\section{Transport-induced bistability of a buried suppressor}

A suppressor covers a fraction $\theta$ of a flat growing metal surface, uniformly along the surface. It arrives by diffusion, adsorbs on free sites and leaves the surface through burial in the deposit alone. The electrode potential is fixed, so the growth speeds $v_0$ of bare metal and $v_1$ of fully covered metal are constants with $v_0>v_1>0$. Fluxes are counted per surface area and are positive towards the metal. The problems derive the range of supply in which a fast-growing (active) and a slow-growing (passive) state are both stable.

\subsection*{Problem 1: Supply through a diffusion layer}

The solution has suppressor concentration $c$ beyond a stagnant layer of thickness $\delta$ and concentration $c_s$ at the metal. The diffusion coefficient is $D$, and the profile in the layer is linear at every instant. Adsorption takes up the flux $k c_s(1-\theta)$. Find the uptake flux $J(\theta)$ and its limit for fast adsorption.

\paragraph{Solution.} The linear profile stores no suppressor at a rate that enters the balance, so the diffusion flux equals the adsorption flux:
\begin{equation}
\frac{D}{\delta}(c-c_s)=k c_s(1-\theta).
\end{equation}
Solving for $c_s$ gives
\begin{equation}
c_s=\frac{(D/\delta)\,c}{D/\delta+k(1-\theta)} .
\end{equation}
With the limiting flux $J_L$ and the ratio $\varepsilon$ of transport to adsorption rate,
\begin{equation}
J_L=\frac{Dc}{\delta},\qquad \varepsilon=\frac{D}{\delta k},
\end{equation}
the uptake flux becomes
\begin{equation}
J(\theta)=J_L\,\frac{1-\theta}{1-\theta+\varepsilon}.
\label{eq:uptake}
\end{equation}
For any fixed $\theta<1$, $J\to J_L$ as $\varepsilon\to0$. At $\theta=1$, however, $J=0$ for every $\varepsilon>0$. The drop from $J_L$ to zero takes place where the free fraction $1-\theta$ is of order $\varepsilon$. This narrow region has to be kept, because the passive state will lie in it.

\subsection*{Problem 2: Loss by burial}

The surface grows at the area-weighted speed $v=v_0(1-\theta)+v_1\theta$. Each volume of new deposit encloses an amount $B\theta$ of suppressor per volume, where $B$ is the value at full coverage. Write the balance for $\theta$, and find the largest burial flux and the burial flux at full coverage.

\paragraph{Solution.} Let $\Gamma$ be the adsorbed amount per area at $\theta=1$. In unit time the deposit gains the volume $v$ per area, so
\begin{equation}
\Gamma\frac{d\theta}{dt}=J(\theta)-B\theta\,[v_0(1-\theta)+v_1\theta].
\label{eq:balance}
\end{equation}
Define $r=v_1/v_0$ and divide the burial flux by $Bv_0$:
\begin{equation}
\varphi(\theta)=\theta\,[1-(1-r)\theta],\qquad
\varphi'(\theta)=1-2(1-r)\theta .
\end{equation}
The derivative vanishes at
\begin{equation}
\theta_m=\frac{1}{2(1-r)},\qquad \varphi(\theta_m)=\frac{1}{4(1-r)} .
\end{equation}
Since $\varphi''=-2(1-r)<0$, this is a maximum. It lies at $\theta_m<1$ if and only if $r<1/2$, that is, $v_0>2v_1$. Full coverage gives $\varphi(1)=r$. The difference
\begin{equation}
\frac{1}{4(1-r)}-r=\frac{(1-2r)^2}{4(1-r)}
\end{equation}
is positive for $r<1/2$. Beyond $\theta_m$, added suppressor slows growth so strongly that less of it is buried. The condition $v_0>2v_1$ is assumed from here on.

\subsection*{Problem 3: Number and stability of steady states}

Let $x=1-\theta$ be the free fraction and $j=J_L/(Bv_0)$ the scaled supply. Show that for small $\varepsilon$ there is an interval of $j$ with three steady states, and determine which of them are stable.

\paragraph{Solution.} In terms of $x$ the burial function is $\varphi=r+(1-2r)x-(1-r)x^2$. Equating it to the scaled uptake $jx/(x+\varepsilon)$ gives $j=F(x)$ with
\begin{equation}
F(x)=\left[r+(1-2r)x-(1-r)x^2\right]\left(1+\frac{\varepsilon}{x}\right),
\qquad 0<x\le1 .
\label{eq:F}
\end{equation}
Multiplying out and differentiating twice yields
\begin{equation}
F''(x)=-2(1-r)+\frac{2\varepsilon r}{x^3}.
\end{equation}
This changes sign at most once, from positive to negative as $x$ grows. Hence $F'$ first rises and then falls, and it has at most two zeros. It tends to $-\infty$ as $x\to0$, and $F'(1)=-1-\varepsilon<0$. At a fixed $x$ between $0$ and $1-\theta_m$, $F'$ tends to $1-2r-2(1-r)x>0$ as $\varepsilon\to0$. For small $\varepsilon$ there are therefore exactly two zeros: a minimum of $F$ at $x_-$, with value $j_-$, and a maximum at $x_+>x_-$, with value $j_+$.

Since $F$ falls from $+\infty$ to $j_-$, rises to $j_+$ and falls to $F(1)=0$, the equation $F(x)=j$ has three roots for $j_-<j<j_+$. It has one root for $0<j<j_-$ and one for $j>j_+$.

For stability, write the balance \eqref{eq:balance} as
\begin{equation}
\frac{\Gamma}{Bv_0}\frac{d\theta}{dt}=\frac{x}{x+\varepsilon}\,[\,j-F(x)\,].
\end{equation}
Linearising about a root with $d\theta=-dx$ gives the growth rate of a small uniform disturbance:
\begin{equation}
\lambda=\frac{Bv_0}{\Gamma}\,\frac{x}{x+\varepsilon}\,F'(x).
\label{eq:lambda}
\end{equation}
The state is stable where $F'<0$. This holds for $x<x_-$ (nearly full coverage, passive) and for $x>x_+$ (low coverage, active). The middle root has $F'>0$ and is unstable.

\subsection*{Problem 4: The bistability window}

Find $j_-$ and $j_+$ for fast adsorption, with the first correction in $\varepsilon$.

\paragraph{Solution.} Near full coverage the terms $(1-2r)x$ and $\varepsilon r/x$ compete, which sets the scale $x=y\sqrt{\varepsilon}$. With $y$ fixed,
\begin{equation}
F=r+\sqrt{\varepsilon}\left[(1-2r)y+\frac{r}{y}\right]+O(\varepsilon).
\end{equation}
The bracket is smallest at $y=\sqrt{r/(1-2r)}$, so
\begin{equation}
j_-=r+2\sqrt{r(1-2r)\,\varepsilon}+O(\varepsilon).
\label{eq:jminus}
\end{equation}
The maximum lies near $x=1-\theta_m=(1-2r)/[2(1-r)]$. Its position shifts by order $\varepsilon$, which alters the value of $F$ in order $\varepsilon^2$. Evaluating $F$ at the unshifted position gives
\begin{equation}
j_+=\frac{1}{4(1-r)}+\frac{\varepsilon}{2(1-2r)}+O(\varepsilon^2).
\label{eq:jplus}
\end{equation}
As $\varepsilon\to0$, $j_-\to r$ and $j_+\to1/[4(1-r)]$. Multiplication by $Bv_0$ restores the units:
\begin{equation}
\boxed{\,Bv_1<\frac{Dc}{\delta}<\frac{Bv_0^2}{4(v_0-v_1)}\,},\qquad v_0>2v_1 .
\label{eq:window}
\end{equation}
The lower edge is the burial flux at full coverage: a smaller supply cannot maintain the passive state. The upper edge is the largest burial flux: a larger supply cannot be buried at any coverage below the narrow region next to $\theta=1$.

\subsection*{Problem 5: Coverage and growth speed of each state}

For $j$ inside the window and $\varepsilon\to0$, find the coverages and growth speeds.

\paragraph{Solution.} Away from full coverage the uptake is $j$, and $\varphi(\theta)=j$ is quadratic. With $s=\sqrt{1-4(1-r)j}$ the active and unstable coverages are
\begin{equation}
\theta_a=\frac{1-s}{2(1-r)},\qquad \theta_u=\frac{1+s}{2(1-r)} .
\label{eq:theta}
\end{equation}
Because $v=v_0[1-(1-r)\theta]$, the corresponding speeds are
\begin{equation}
v_a=\frac{v_0}{2}(1+s),\qquad v_u=\frac{v_0}{2}(1-s).
\label{eq:speeds}
\end{equation}
The passive root has $x$ of order $\varepsilon$. Setting $x=\varepsilon y$ in \eqref{eq:F} and letting $\varepsilon\to0$ leaves $r(1+1/y)=j$, hence
\begin{equation}
1-\theta_p=\frac{\varepsilon r}{j-r}+O(\varepsilon^2),\qquad v_p\to v_1 .
\label{eq:passive}
\end{equation}
The free fraction of the passive state adjusts until the uptake has fallen from $J_L$ to $Bv_1$.

\subsection*{Problem 6: Breakdown and recovery}

The concentration is lowered slowly from above the window to below it and then raised again, with all other parameters fixed. Find the jumps in growth speed for $\varepsilon\to0$.

\paragraph{Solution.} Above the window the surface is passive. It follows the passive branch down to
\begin{equation}
c_1=\frac{Bv_1\delta}{D},
\label{eq:c1}
\end{equation}
where this branch meets the unstable one and ends. At $j=r$ one has $s=1-2r$, so the remaining active state has
\begin{equation}
\theta_a=\frac{v_1}{v_0-v_1},\qquad v_a=v_0-v_1 .
\end{equation}
Suppressor breakdown thus raises the speed from $v_1$ to $v_0-v_1$. On the way back the active branch persists up to
\begin{equation}
c_2=\frac{Bv_0^2\delta}{4D(v_0-v_1)},
\label{eq:c2}
\end{equation}
where $s=0$ and $v_a=v_0/2$. There the speed drops from $v_0/2$ to $v_1$. The width of the loop follows from the two speeds alone:
\begin{equation}
\frac{c_2}{c_1}=\frac{v_0^2}{4v_1(v_0-v_1)} .
\end{equation}

\subsection*{Problem 7: Polyethyleneimine-suppressed cobalt deposition}

Consider a model of cobalt plating with polyethyleneimine as the suppressor. The assumed growth speeds are $v_0=$ 10 nm/s and $v_1=$ 0.5 nm/s. Also assumed are a burial constant $B=$ 10 mol/m$^3$, counted in polymer chains, a diffusion coefficient $D=$ 100 $\mu$m$^2$/s and an adsorption constant $k=$ 5 mm/s. The given conditions are $\delta=$ 20 $\mu$m and $c=$ 3 $\mu$mol/L. Decide whether the model is bistable, find its states, and find the layer thicknesses at which each stable state is lost.

\paragraph{Solution.} The scaled parameters are $r=$ 0.0500, $j=$ 0.150 and $\varepsilon=$ 0.00100. Since $r<1/2$, a window exists. In the fast-adsorption limit, \eqref{eq:c1} and \eqref{eq:c2} place its edges at
\begin{center}
$c_1=$ 1 $\mu$mol/L \quad and \quad $c_2=$ 5.26 $\mu$mol/L.
\end{center}
The given concentration lies between them. The assumed $k$ is finite, so the extrema of \eqref{eq:F} are also located numerically. They give edges at 1.29 and 5.27 $\mu$mol/L, and the given concentration lies between these too. The model is bistable.

The three roots of $F(x)=j$ at the finite $k$ are:
\begin{center}
\begin{tabular}{lcc}
State & Coverage $\theta$ & Growth speed (nm/s)\\
\hline
active, stable & 0.1809 & 8.28\\
unstable & 0.8732 & 1.70\\
passive, stable & 0.9995 & 0.505
\end{tabular}
\end{center}
For comparison, the limiting formulas \eqref{eq:theta} and \eqref{eq:speeds} give $\theta_a=$ 0.1812, $\theta_u=$ 0.8714 and $v_a=$ 8.28 nm/s. At the same potential and in the same solution, the two stable states differ in growth speed by a factor of 16.4.

The unstable coverage separates the outcomes. A surface that starts below $\theta=$ 0.873 tends to the active state, and one that starts above this value tends to the passive state.

At which concentrations does the model cobalt surface have three steady states? The curve shows the concentration $c=Bv_0\delta F(x)/D$ that maintains a steady free fraction $x=1-\theta$, with $\delta=$ 20 $\mu$m, $k=$ 5 mm/s and the other model parameters fixed at their assumed values. Between its minimum at 1.29 $\mu$mol/L and its maximum at 5.27 $\mu$mol/L, a horizontal line such as the one at the given concentration meets the curve three times: on the two falling parts, which are stable (passive on the left, active on the right), and on the rising, unstable part between them.

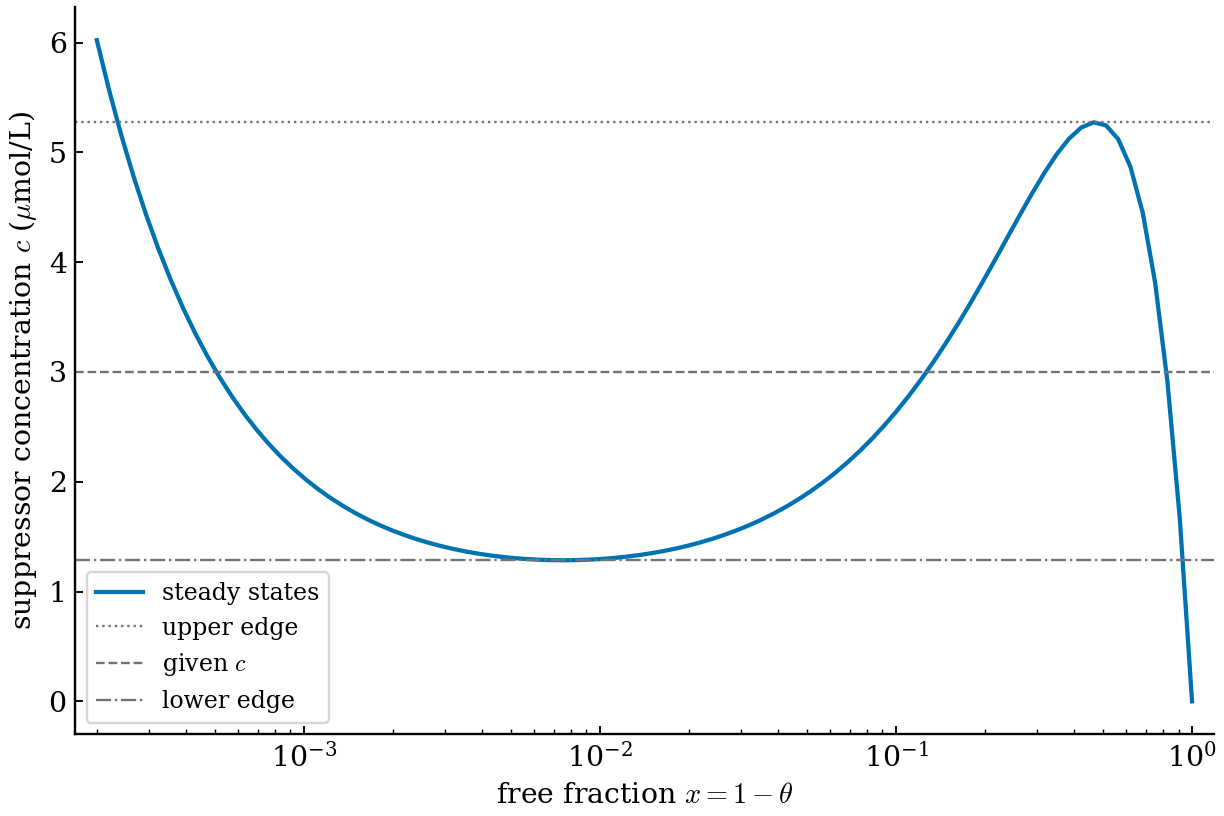

At fixed $c$ the window \eqref{eq:window} can be read as a range of layer thickness:
\begin{equation}
\frac{4Dc\,(v_0-v_1)}{Bv_0^2}<\delta<\frac{Dc}{Bv_1}.
\end{equation}
In the fast-adsorption limit the model is bistable for $\delta$ between 11.4 and 60 $\mu$m. A passive surface breaks down when the layer grows beyond the larger thickness, and an active surface becomes passive when the layer shrinks below the smaller one. Between the two thicknesses, the initial coverage decides whether the model cobalt surface grows fast or slowly.